# Frame transformation of the K matrix: a two-channel model of e–N₂ rotational excitation

## General statement

An electron of mass $m$ and fixed orbital angular momentum $l$ meets an infinitely heavy neutral target with channels $i$. Write the interaction matrix as $\hbar^2W(r)/2m$. Let $f_i,g_i$ be real free radial solutions at the kinetic energy of channel $i$, with $f_i$ regular at the origin and $f_i'g_i-f_ig_i'=1$. Collect them in diagonal matrices $f,g$.

Beyond the range of $W$, the solution matrix $u=f+gK^{\rm sr}$ defines the short-range K matrix. It is the final value of $\mathcal K(r)$ in the variable-phase equation

$$\frac{d\mathcal K}{dr}=-(f+\mathcal Kg)\,W\,(f+g\mathcal K),\qquad \mathcal K(0)=0 .$$

Two premises:

1. $W=U\,\mathrm{diag}(W_\alpha)\,U^{T}$, with $U$ real, orthogonal and independent of $r$. The index $\alpha$ labels the eigenchannels of the clamped target.
2. Wherever $W\ne0$, the functions $f_i,g_i$ are the same in all channels: the channel splittings have no effect while the electron is in the interaction zone.

Then $U^T\mathcal KU$ stays diagonal, and each element obeys the one-channel equation of the clamped target. Call its final value $\tan\pi\mu_\alpha$. This gives the frame transformation

$$K^{\rm sr}_{ij}=\sum_\alpha U_{i\alpha}\tan(\pi\mu_\alpha)\,U_{j\alpha}.\tag{1}$$

## The model

Represent N₂ by a rigid rotor with axis $\mathbf n$ and levels $BN(N+1)$. Spins are spectators. The interaction acts on the p wave alone, on a shell of radius $a$:

$$V=-\frac{\hbar^2}{2ma}\,\delta(r-a)\,(\gamma_\Sigma P_\Sigma+\gamma_\Pi P_\Pi).$$

$P_\Sigma$ projects on the p orbital along $\mathbf n$, and $P_\Pi$ on the two perpendicular ones. The constants $B$, $a$ and $\gamma_\Sigma\ne\gamma_\Pi$ are assumed parameters.

$V$ conserves the total angular momentum $J$ and the parity $(-1)^{N+l}$. Entry in $N=0$ fixes $J=1$ and odd parity, which leaves two channels, $N=0$ and $N=2$. Their splitting is $\Delta=6B$. For collision energy $E>\Delta$,

$$\frac{\hbar^2k_0^2}{2m}=E,\qquad \frac{\hbar^2k_2^2}{2m}=E-\Delta,\qquad x_N=k_Na .$$

## The geometric matrix

Write a p-wave angular state as $\hat{\mathbf r}\cdot\mathbf w(\mathbf n)$. The scalar product is the average of $\mathbf w^*\cdot\mathbf w'$ over $\mathbf n$, and $P_\Sigma\mathbf w=\mathbf n(\mathbf n\cdot\mathbf w)$. The states with $J=1$, $M_J=0$ and odd parity are combinations of $\mathbf e_z$ and $n_z\mathbf n$.

Laboratory basis, with components that are spherical harmonics of rank 0 and 2 in $\mathbf n$:

$$\mathbf w_0=\mathbf e_z,\qquad \mathbf w_2=\frac{\mathbf e_z-3n_z\mathbf n}{\sqrt2}.$$

Body basis, parallel and perpendicular to $\mathbf n$:

$$\mathbf w_\Sigma=\sqrt3\,n_z\mathbf n,\qquad \mathbf w_\Pi=\sqrt{\tfrac32}\,(\mathbf e_z-n_z\mathbf n).$$

With $\langle n_z^2\rangle=1/3$, the overlaps (rows $N=0,2$; columns $\Sigma,\Pi$) are

$$U=\begin{pmatrix}\sqrt{1/3}&\sqrt{2/3}\\-\sqrt{2/3}&\sqrt{1/3}\end{pmatrix}.$$

Hence $W=-\Gamma\,\delta(r-a)/a$, where $\Gamma=U\,\mathrm{diag}(\gamma_\Sigma,\gamma_\Pi)\,U^T$ has the elements

$$\Gamma_{00}=\frac{\gamma_\Sigma+2\gamma_\Pi}{3},\qquad \Gamma_{22}=\frac{2\gamma_\Sigma+\gamma_\Pi}{3},\qquad \Gamma_{02}=\frac{\sqrt2}{3}(\gamma_\Pi-\gamma_\Sigma)$$

and the determinant $d=\gamma_\Sigma\gamma_\Pi$.

## Short-range K matrix

Off the shell, $u_N''+(k_N^2-2/r^2)u_N=0$. At the shell $u$ is continuous and

$$u'(a^+)-u'(a^-)=-\Gamma\,u(a)/a .$$

The free solutions with unit Wronskian and asymptotic phase $k_Nr-\pi/2$ are $F_N=p(k_Nr)/\sqrt{k_N}$ and $G_N=q(k_Nr)/\sqrt{k_N}$, with

$$p(x)=\frac{\sin x}{x}-\cos x,\qquad q(x)=\frac{\cos x}{x}+\sin x .$$

Define

$$A(x)=\frac{p(x)}{\sqrt x},\qquad c(x)=\frac{p(x)\,q(x)}{x},$$

with a subscript $N$ for the value at $x_N$. For $A_N\ne0$ choose the reference pair

$$f_N=F_N/A_N,\qquad g_N=A_NG_N-c_Nf_N .$$

In both channels $f_N(a)=\sqrt a$, $g_N(a)=0$ and $g_N'(a)=-1/\sqrt a$. The interaction zone is the single radius $a$, so premise 2 holds for any $B$.

Take $u=f$ inside and $u=f+gK^{\rm sr}$ outside. Continuity is automatic, and the jump condition reads $-K^{\rm sr}/\sqrt a=-\Gamma/\sqrt a$. Therefore

$$K^{\rm sr}=\Gamma=U\,\mathrm{diag}(\gamma_\Sigma,\gamma_\Pi)\,U^T .\tag{2}$$

The same matching for a clamped axis gives $\tan\pi\mu_\alpha=\gamma_\alpha$. So the model satisfies (1) exactly, at finite splitting.

## Cross sections

The asymptotic K matrix is defined by $u=F+GK$. With $A$ and $c$ as diagonal matrices,

$$f+g\Gamma=FA^{-1}(1-c\Gamma)+GA\Gamma\quad\Longrightarrow\quad K=A\,\Gamma(1-c\Gamma)^{-1}A .$$

Put $S=1+2iT$, so that $T=K(1-iK)^{-1}$. This replaces $c$ by $z=c+iA^2$:

$$T=\frac1D\begin{pmatrix}A_0^2(\Gamma_{00}-z_2d)&A_0A_2\Gamma_{02}\\A_0A_2\Gamma_{02}&A_2^2(\Gamma_{22}-z_0d)\end{pmatrix},\tag{3}$$

$$D=1-z_0\Gamma_{00}-z_2\Gamma_{22}+z_0z_2d .$$

The elements of $K$ are those of (3) with $c_N$ in place of $z_N$. With the weight $2J+1=3$,

$$\sigma_{0\to N'}=\frac{12\pi}{k_0^2}\,|T_{N'0}|^2 .\tag{4}$$

## Adiabatic limit and its first correction

Set $x_2=x_0$, marked "ad". Now $A$ and $c$ are multiples of the unit matrix, and $U$ diagonalises the asymptotic matrices too:

$$K^{\rm ad}=U\,\mathrm{diag}(\tan\delta_\alpha)\,U^T,\qquad \tan\delta_\alpha=\frac{A_0^2\gamma_\alpha}{1-c_0\gamma_\alpha}.$$

This is (1) for the pair $F,G$, with the clamped-axis phase shifts $\delta_\alpha$ in place of $\pi\mu_\alpha$. With $t_\alpha=e^{i\delta_\alpha}\sin\delta_\alpha=A_0^2\gamma_\alpha/(1-z_0\gamma_\alpha)$,

$$\sigma^{\rm ad}_{0\to2}=\frac{8\pi}{3k_0^2}\,|t_\Sigma-t_\Pi|^2 .\tag{5}$$

$D$ is linear in $z_2$ and equals $(1-z_0\gamma_\Sigma)(1-z_0\gamma_\Pi)$ at $z_2=z_0$. Hence

$$\frac{T_{20}}{T_{20}^{\rm ad}}=\frac{A_2/A_0}{1-(z_2-z_0)Q},\qquad Q=\frac23\,\frac{\gamma_\Sigma}{1-z_0\gamma_\Sigma}+\frac13\,\frac{\gamma_\Pi}{1-z_0\gamma_\Pi}.$$

Expand with $x_2=x_0-a\Delta/\hbar v_0+O(\Delta^2)$, where $v_0=\hbar k_0/m$:

$$\frac{\sigma_{0\to2}}{\sigma^{\rm ad}_{0\to2}}=1-\frac{2\tau\Delta}{\hbar}+O(\Delta^2),\qquad \tau=\frac{a}{v_0}\,\mathrm{Re}\left[\frac{A'}{A}+Qz'\right]_{x_0}.\tag{6}$$

Primes here denote $d/dx$. The time $\tau$ is the transit time $a/v_0$ times a dimensionless factor. The first correction is small when $|\tau|$ is short compared with the rotational time $\hbar/\Delta$.

For $x\to0$, $A^2\simeq x^3/9$ and $z\to1/3$. So for $x_0\to0$ at fixed $\Delta/E$, with both $\gamma_\alpha\ne3$,

$$\frac{\sigma_{0\to2}}{\sigma^{\rm ad}_{0\to2}}\to\left(1-\frac\Delta E\right)^{3/2}.$$

In this regime (5) requires $E\gg\Delta$, however small the shell. Equation (2) holds down to threshold, because the threshold factors sit in $A_N$.

## Numbers

Assume $B=$ 0.25 meV, $a=$ 0.1 nm, $\gamma_\Sigma=$ 2 and $\gamma_\Pi=$ 1. All results below belong to this model. Then $\Delta=$ 1.50 meV, $\mu_\Sigma=$ 0.352 and $\mu_\Pi=$ 0.250.

Matrix elements, with $K$ and $K^{\rm ad}$ at $E=$ 1000 meV:

| $NN'$ | $K^{\rm sr}$ | $K$ | $K^{\rm ad}$ |
|---|---|---|---|
| 00 | 1.333 | 0.04974 | 0.04974 |
| 02 | −0.4714 | −0.03875 | −0.03880 |
| 22 | 1.667 | 0.07700 | 0.07718 |

Excitation cross sections from (4) and (5), with the first-order deviation from (6):

| $E$ (meV) | $\sigma_{0\to2}$ (Å²) | $\sigma^{\rm ad}_{0\to2}$ (Å²) | $1-\sigma/\sigma^{\rm ad}$ | $2\tau\Delta/\hbar$ |
|---|---|---|---|---|
| 2 | 7.22 × 10⁻⁸ | 5.78 × 10⁻⁷ | 0.875 | 1.13 |
| 5 | 2.12 × 10⁻⁶ | 3.61 × 10⁻⁶ | 0.415 | 0.450 |
| 20 | 5.18 × 10⁻⁵ | 5.82 × 10⁻⁵ | 0.111 | 0.113 |
| 100 | 0.00147 | 0.00150 | 0.0228 | 0.0229 |
| 1000 | 0.2133 | 0.2138 | 0.00258 | 0.00258 |

In the first row the ratio $\sigma/\sigma^{\rm ad}$ is 0.125, and the threshold formula gives 0.125. In the last row $\tau=$ 0.567 fs against $\hbar/\Delta=$ 439 fs, and (6) reproduces the deviation to within one per cent of its value.

The plot below shows the deviation $1-\sigma/\sigma^{\rm ad}$ against $E$ for the assumed parameters, with $\Delta=$ 1.50 meV, together with the first-order term of (6) and the threshold formula. The first-order term overestimates the deviation near threshold and joins the exact curve for $E\gg\Delta$, where the deviation falls roughly as $1/E$. The threshold formula follows the exact curve while $x_0$ is small, but at $E=$ 1000 meV, where $x_0=$ 0.51, it gives 0.00225 instead of 0.00258.

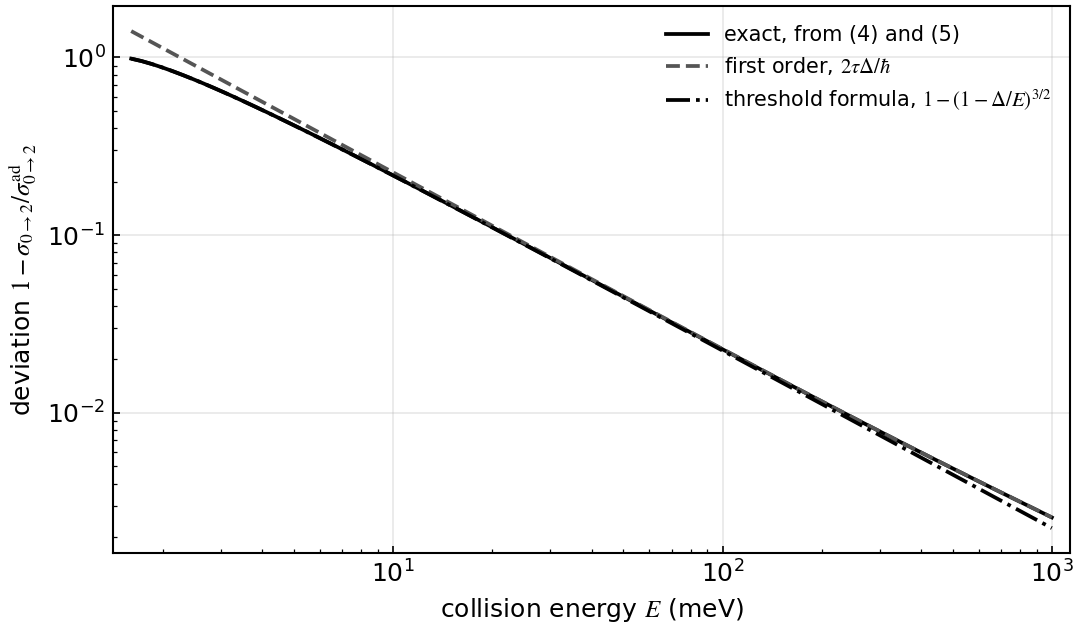

## Adiabatic amplitude and rotational sum

Let $B\to0$ at fixed $k$ and fixed initial $N$, in all $J$ blocks. The axis $\mathbf n$ is then a constant of the motion. On the three p orbitals, $T$ is the matrix

$$t(\mathbf n)=t_\Pi\,1+(t_\Sigma-t_\Pi)\,\mathbf n\mathbf n^T,$$

and the clamped-axis scattering amplitude is $\mathcal F(\mathbf n)=(3/k)\,\hat{\mathbf k}'\cdot t(\mathbf n)\,\hat{\mathbf k}$. It acts on the rotor by multiplication:

$$\mathcal F(NM\to N'M')=\langle N'M'|\mathcal F(\mathbf n)|NM\rangle .$$

If the $\gamma_\alpha$ depend on a bond length $R$ and the vibrational splittings are dropped as well, $R$ is also conserved, and the same step gives $\mathcal F(v\to v')=\langle v'|\mathcal F(R)|v\rangle$.

For the rigid rotor, integrate over $\hat{\mathbf k}'$ and average over $\hat{\mathbf k}$. With Cartesian indices $\beta,\beta'$,

$$\sigma^{\rm ad}(NM\to N'M')=\frac{4\pi}{k^2}\sum_{\beta\beta'}\left|\langle N'M'|t_{\beta\beta'}|NM\rangle\right|^2 .$$

The traceless part of $\mathbf n\mathbf n^T$ has rank 2 and squared norm $2/3$. It takes $N=0$ to $N'=2$ and reproduces (5).

Closure over $N'M'$ leaves the expectation value of $\mathrm{tr}\,t^\dagger t=|t_\Sigma|^2+2|t_\Pi|^2$, which does not depend on $\mathbf n$. The rotationally summed cross section is therefore independent of the initial $N$ and $M$:

$$\sigma^{\rm ad}_{\rm sum}=\frac{4\pi}{k^2}\left(\sin^2\delta_\Sigma+2\sin^2\delta_\Pi\right).$$

At $E=$ 1000 meV it equals 0.5660 Å². At finite splitting, (4) gives $\sigma_{0\to0}+\sigma_{0\to2}=$ 0.5654 Å².